A beam must cross a layer of $10^{18}$ hydrogen atoms per cm², losing at most 5% of its photons, and then ionise a cloud of $10^{16}$ He⁺ ions per cm². At least 6 in every 10,000 photons reaching the cloud must eject an electron. Both species are in their ground state. The source offers 50, 100 or 200 eV: which do you choose?

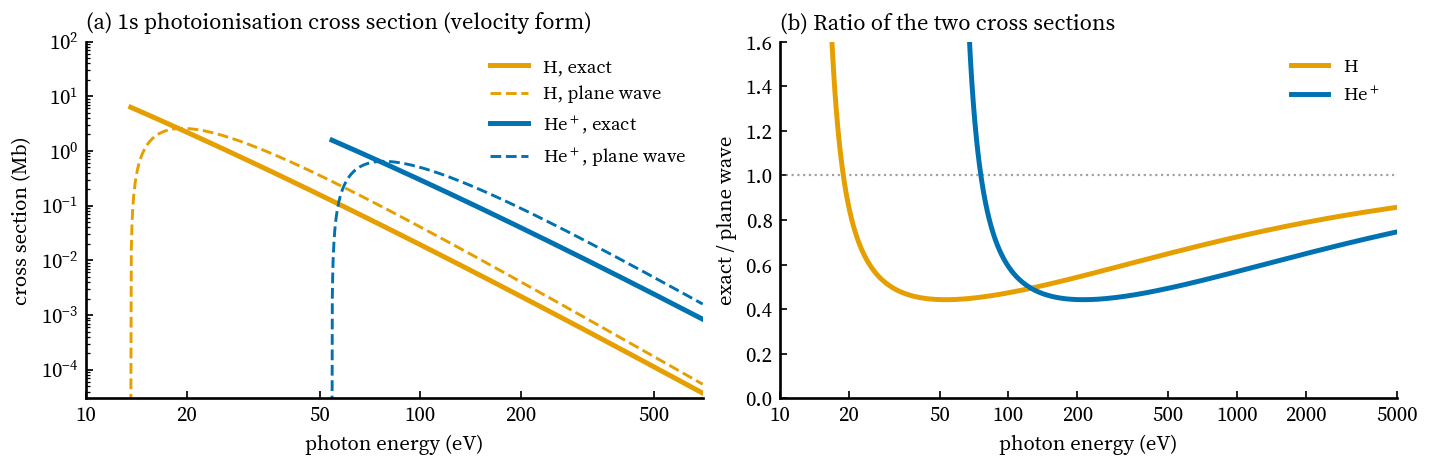

For a thin target, the absorbed fraction is cross section times particles per area. With 1 Mb = $10^{-18}$ cm², the limits become:

- hydrogen: at most 0.05 Mb
- He⁺: at least 0.06 Mb

Test each energy on the solid curves in (a), which include the nucleus's pull on the escaping electron. The dashed curves treat that electron as free.

**Choice: 100 eV.** The He⁺ yield is about five times the minimum, and the hydrogen loss is about 2.5 times below its limit. At 50 eV the hydrogen takes too much, and the blue curve hasn't even begun.

The 200 eV line depends on the method: dashed blue passes, solid blue fails. Panel (b) shows why the shortcut misleads here. From 100 to 200 eV the electron leaves faster, yet the blue ratio moves further from 1.